\section*{Critical volume and nucleation barrier of a coherent Ge pyramid}

A small pyramid on a strained film pays for its facets before it gains much from elastic relaxation. This worked problem finds the volume at which the balance turns, and the energy that must be supplied to reach it. At each line marked \textbf{Predict}, cover the text below and commit to an answer.

\subsection*{Problem}

A flat, coherently strained Ge wetting layer covers a relaxed (001) substrate of Si$_{0.5}$Ge$_{0.5}$, called substrate A. Ge moves from the layer into a square pyramid that stays coherent with the lattice below it. The pyramid has base side $L$ and four equal facets of slope $t=\tan\theta=0.2$, where $\theta$ is the angle between facet and base. The temperature is $T=900$ K.

\textbf{Measured data for Ge} (compiled values, Råsander 2015): $C_{11}=129$ GPa and $C_{12}=48$ GPa. The model uses them at the stated $T$.

\textbf{Assumed model parameters:}
\begin{itemize}
\item misfit coefficient $\varepsilon_0=(a_{\mathrm{Ge}}-a_{\mathrm{Si}})/a_{\mathrm{Ge}}=0.04$, where $a_{\mathrm{Ge}}$ and $a_{\mathrm{Si}}$ are lattice parameters, together with a lattice parameter linear in alloy composition;
\item surface energy of the flat layer $\gamma_s=1.00$ J/m$^2$;
\item surface energy of the facets $\gamma_f=0.99$ J/m$^2$;
\item released fraction of the strain energy $\rho=0.25$.
\end{itemize}

The surface energies are taken as independent of strain, layer thickness and pyramid size. Edge and corner energies are set to zero.

\textbf{Find}
\begin{enumerate}
\item[(a)] the coefficients $a$ and $b$ in the formation energy $E(V)=aV^{2/3}-bV$ of a pyramid of volume $V$;
\item[(b)] the critical volume $V_c$, the base side and height at that volume, and the barrier $E_c$, also in units of $k_BT$;
\item[(c)] the volume beyond which the pyramid has a lower energy than the flat layer;
\item[(d)] the change of $V_c$ and $E_c$ on substrate B, relaxed Si$_{0.48}$Ge$_{0.52}$, with $a$ held fixed;
\item[(e)] the barrier on substrate A if the assumed facet energy is 1.00 J/m$^2$ instead.
\end{enumerate}

\textbf{Convention.} $E$ is the energy of the layer with a pyramid minus the energy of the flat layer with the same amount of Ge. A positive $E$ is a cost. The volume $V$ is that of the transferred Ge, and strains are small, so the change of volume by strain is dropped.

\subsection*{Solution}

\subsubsection*{Step 1: the strain energy stored in the flat layer}

Let $y$ be the Ge fraction of the substrate. The linear law gives its lattice parameter as $a_{\mathrm{Ge}}-(1-y)(a_{\mathrm{Ge}}-a_{\mathrm{Si}})$. The coherent layer adopts this spacing in the plane, so its in-plane strain is
\begin{equation}
\varepsilon=-\varepsilon_0(1-y).
\label{eq:misfit}
\end{equation}
The minus sign denotes compression. On substrate A, $\varepsilon=-0.020$.

\textbf{Predict:} the layer is squeezed equally along both in-plane cube axes, and its top surface is free. Does it grow thicker or thinner?

It grows thicker. With in-plane strains $\varepsilon$ and normal strain $\varepsilon_z$, the elastic energy per volume of a cubic crystal is
\begin{equation}
w=\tfrac12 C_{11}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
\end{equation}
A free surface carries no normal stress, so $\partial w/\partial\varepsilon_z=C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Hence $\varepsilon_z=-2(C_{12}/C_{11})\varepsilon$, which is positive for a compressed layer. Inserting it gives
\begin{equation}
w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\label{eq:w}
\end{equation}
With the measured constants,
\begin{equation}
M=\left(129+48-\frac{2\times 48^2}{129}\right)\mathrm{GPa}=141.3\ \mathrm{GPa}.
\end{equation}
Since 1 GPa equals 6.242 eV/nm$^3$, the stored energy density on substrate A is $w=0.353$ eV/nm$^3$.

\subsubsection*{Step 2: the part that the pyramid releases}

In the flat layer, a volume $V$ of Ge stores $wV$. In a pyramid the same Ge can expand sideways, because its facets do not confine it. Some of the strain passes into the support below. After both effects, the elastic energy has fallen by $\rho wV$.

\textbf{Predict:} if $L$ is doubled at fixed shape, does the fraction $\rho$ change?

It does not, under these premises: linear elasticity, and a support that is a half-space with the elastic constants of Ge. Suppose $\mathbf u(\mathbf r)$ is the relaxation displacement for one pyramid. For a pyramid larger by the factor $\lambda$, the displacement $\lambda\mathbf u(\mathbf r/\lambda)$ satisfies the same equations. Its strains have the same values at corresponding points, and its energy is $\lambda^3$ times as large. The volume grows by $\lambda^3$ too, so $\rho$ is unchanged.

The thickness of the flat layer brings in no second length. The layer's initial stress exerts no force on horizontal planes. Its work in the relaxation therefore reduces to a term at the distant rim, where the displacement falls as $1/r^2$ while the rim area grows as $r$. That term vanishes for a wide layer.

Multiplying the misfit by a factor multiplies all stresses and relaxation strains by that factor. The released energy and the stored energy both scale with its square, so $\rho$ does not depend on $\varepsilon$ either. The gain per volume is
\begin{equation}
b=\rho M\varepsilon^2=\rho M\varepsilon_0^2(1-y)^2.
\label{eq:b}
\end{equation}
On substrate A,
\begin{equation}
b=0.25\times 0.353\ \mathrm{eV/nm^3}=0.0882\ \mathrm{eV/nm^3}.
\end{equation}

\subsubsection*{Step 3: the cost of the facets}

The pyramid has height $Lt/2$. At height $z$ its cross-section is a square of side $L-2z/t$, so
\begin{equation}
V=\int_0^{Lt/2}\left(L-\frac{2z}{t}\right)^2dz=\frac{tL^3}{6}.
\label{eq:vol}
\end{equation}
Each facet is a triangle with base $L$ and slant height $(L/2)\sqrt{1+t^2}$. The four facets have total area $L^2\sqrt{1+t^2}$.

\textbf{Predict:} the facets add surface. Which surface disappears?

The pyramid covers an area $L^2$ of the flat layer. The net surface cost is therefore $gL^2$, with
\begin{equation}
g=\gamma_f\sqrt{1+t^2}-\gamma_s.
\label{eq:g}
\end{equation}
Ge rests on Ge at the base, so no interface energy is added there. The numbers give
\begin{equation}
g=\left(0.99\times 1.0198-1.00\right)\mathrm{J/m^2}=0.00961\ \mathrm{J/m^2}.
\end{equation}
This is positive, as a barrier requires. Since 1 J/m$^2$ equals 6.242 eV/nm$^2$, $g=0.0600$ eV/nm$^2$.

Equation~\eqref{eq:vol} gives $L=\left(\frac{6}{t}\right)^{1/3}V^{1/3}$, so the cost is $gL^2=aV^{2/3}$ with
\begin{equation}
a=g\left(\frac{6}{t}\right)^{2/3}=0.579\ \mathrm{eV/nm^2}.
\label{eq:a}
\end{equation}
Cost and gain together give
\begin{equation}
E(V)=aV^{2/3}-bV,\qquad a>0,\quad b>0.
\label{eq:E}
\end{equation}
This completes part (a).

\subsubsection*{Step 4: the top of the barrier}

\textbf{Predict:} which term wins as $V\to0$, and which as $V\to\infty$?

The ratio of cost to gain is $(a/b)V^{-1/3}$. It grows without bound as $V\to0$ and tends to zero as $V\to\infty$. The energy thus starts upward from zero and ends downward, with a maximum between. Differentiation locates it:
\begin{equation}
\frac{dE}{dV}=\frac{2a}{3}V^{-1/3}-b=0
\quad\Longrightarrow\quad
V_c=\left(\frac{2a}{3b}\right)^3.
\label{eq:Vc}
\end{equation}
The second derivative, $-(2a/9)V^{-4/3}$, is negative for every $V>0$, which confirms a maximum.

For the barrier, use $V_c^{1/3}=2a/(3b)$ in both terms:
\begin{equation}
E_c=a\,\frac{4a^2}{9b^2}-b\,\frac{8a^3}{27b^3}
=\frac{12a^3-8a^3}{27b^2}=\frac{4a^3}{27b^2}.
\label{eq:Ec}
\end{equation}
The units agree. The ratio $a/b$ is a length, so its cube is a volume. The ratio $a^3/b^2$ has the unit $(\mathrm{eV/nm^2})^3/(\mathrm{eV/nm^3})^2=\mathrm{eV}$.

On substrate A,
\begin{equation}
V_c=\left(\frac{2\times 0.579\ \mathrm{eV/nm^2}}{3\times 0.0882\ \mathrm{eV/nm^3}}\right)^3
=\left(4.38\ \mathrm{nm}\right)^3=83.8\ \mathrm{nm^3},
\end{equation}
\begin{equation}
E_c=\frac{4\left(0.579\ \mathrm{eV/nm^2}\right)^3}{27\left(0.0882\ \mathrm{eV/nm^3}\right)^2}=3.70\ \mathrm{eV}.
\end{equation}
Printed values are rounded, and the calculation carries the unrounded ones. At 900 K, $k_BT=0.0776$ eV, so $E_c=47.7\,k_BT$.

\subsubsection*{Step 5: a second route through the base side}

\textbf{Predict:} if the energy is written in terms of $L$ instead of $V$, does the height of the barrier change?

It cannot, because $V$ increases steadily with $L$ and the same energies are merely relabelled. In terms of $L$,
\begin{equation}
E=gL^2-\frac{bt}{6}L^3,\qquad
\frac{dE}{dL}=2gL-\frac{bt}{2}L^2=0.
\end{equation}
The nonzero solution is
\begin{equation}
L_c=\frac{4g}{bt}=13.6\ \mathrm{nm},
\end{equation}
and the height is $tL_c/2=1.36$ nm. At this size the gain is $(bt/6)L_c^3=\tfrac23gL_c^2$. The barrier is what remains of the cost:
\begin{equation}
E_c=\tfrac13gL_c^2=\tfrac13\times 0.0600\ \mathrm{eV/nm^2}\times\left(13.6\ \mathrm{nm}\right)^2=3.70\ \mathrm{eV}.
\end{equation}
This agrees with Step 4 and completes part (b).

\subsubsection*{Step 6: when the pyramid beats the flat layer}

\textbf{Predict:} does a pyramid just larger than $V_c$ have a negative formation energy?

It does not. Beyond $V_c$ growth lowers the energy, but the descent starts from $E_c>0$. Setting $E=0$ in Eq.~\eqref{eq:E} gives
\begin{equation}
V_0=\left(\frac ab\right)^3=\frac{27}{8}V_c=283\ \mathrm{nm^3}.
\end{equation}
Between $V_c$ and $V_0$ the pyramid can grow downhill although the flat layer has the lower energy. Beyond $V_0$ the pyramid has the lower energy, which answers part (c).

With $v=V/V_c$, the cost is $3E_cv^{2/3}$ and the gain is $2E_cv$, so
\begin{equation}
\frac{E}{E_c}=3v^{2/3}-2v.
\end{equation}
Four volumes on substrate A trace the curve:

\begin{center}
\begin{tabular}{cccc}
$V/V_c$ & $V$ (nm$^3$) & $E/E_c$ & $E$ (eV)\\ \hline
$1/8$ & 10.5 & $1/2$ & 1.85\\
$1$ & 83.8 & $1$ & 3.70\\
$27/8$ & 283 & $0$ & $0$\\
$8$ & 671 & $-4$ & −14.8
\end{tabular}
\end{center}

One eighth of the critical volume already costs half the barrier.

\subsubsection*{Step 7: a slightly richer substrate}

Write $\Delta x=1-y$ for the difference in Ge fraction between pyramid and substrate. Equation~\eqref{eq:b} gives $b\propto(\Delta x)^2$. At fixed $a$, Eqs.~\eqref{eq:Vc} and~\eqref{eq:Ec} then give
\begin{equation}
V_c\propto b^{-3}\propto(\Delta x)^{-6},\qquad
E_c\propto b^{-2}\propto(\Delta x)^{-4}.
\label{eq:scaling}
\end{equation}
The variable is the difference in composition, because a Ge layer on a Ge substrate has no misfit.

\textbf{Predict:} from substrate A to B, $\Delta x$ falls from 0.50 to 0.48, a drop of 4.0\%. By roughly how many percent does the barrier rise?

To first order, multiply the drop by four, which gives 16\%. The full power laws give
\begin{equation}
\frac{V_{c,B}}{V_{c,A}}=\left(\frac{0.50}{0.48}\right)^6=1.278,\qquad
\frac{E_{c,B}}{E_{c,A}}=\left(\frac{0.50}{0.48}\right)^4=1.177.
\end{equation}
Hence $V_{c,B}=107$ nm$^3$ and $E_{c,B}=4.35$ eV. The barrier rises by 0.656 eV. At 900 K the Boltzmann factor $\exp(-E_c/k_BT)$ is smaller on substrate B by a factor of 4700. This completes part (d).

The formation energy $E(V)$ is plotted against pyramid volume for substrates A and B, with $a=0.579$ eV/nm$^2$ and $\rho=0.25$ held fixed. On substrate B the maximum is higher and lies at a larger volume. The curve for B also crosses zero later, so a larger pyramid is needed before it has a lower energy than the flat layer.

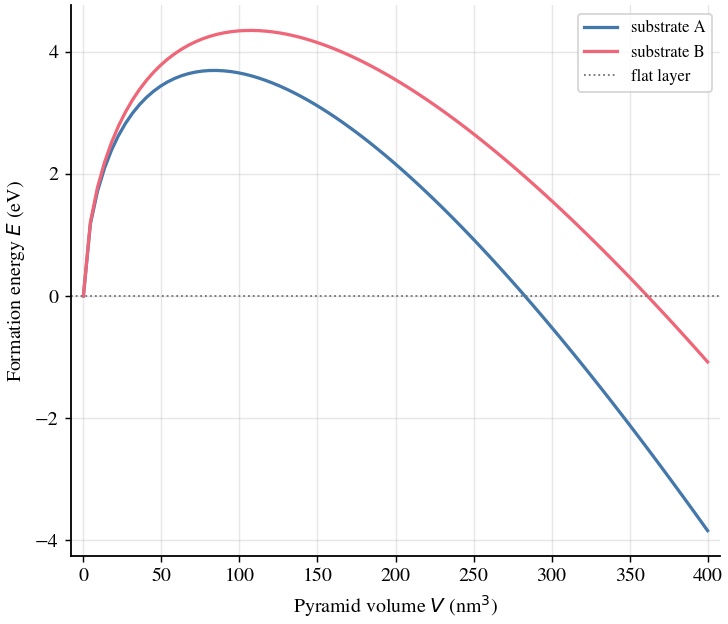

\subsubsection*{Step 8: a slightly costlier facet}

\textbf{Predict:} part (e) raises $\gamma_f$ by 1.0\%. Is the rise in the barrier of similar size?

Look at $g$ rather than $\gamma_f$. Equation~\eqref{eq:g} is a difference of two nearly equal terms, and the change raises $g$ from 0.00961 to 0.0198 J/m$^2$. Since $a\propto g$ and $E_c\propto a^3$ at fixed $b$,
\begin{equation}
E_c'=\left(\frac{0.0198}{0.00961}\right)^3E_c=8.76\times 3.70\ \mathrm{eV}=32.4\ \mathrm{eV}.
\end{equation}
The barrier in this model therefore depends far more strongly on the assumed facet energy than a percentage change in $\gamma_f$ suggests.

\subsection*{Answers}

\begin{itemize}
\item[(a)] $a=0.579$ eV/nm$^2$ and $b=0.0882$ eV/nm$^3$.
\item[(b)] $V_c=(2a/3b)^3=83.8$ nm$^3$, with base side 13.6 nm and height 1.36 nm; $E_c=4a^3/(27b^2)=3.70$ eV, or $47.7\,k_BT$.
\item[(c)] $V_0=283$ nm$^3$.
\item[(d)] $V_c$ rises to 107 nm$^3$ and $E_c$ to 4.35 eV.
\item[(e)] $E_c'=32.4$ eV.
\end{itemize}

These values belong to the model, since they rest on the assumed misfit coefficient, surface energies and released fraction.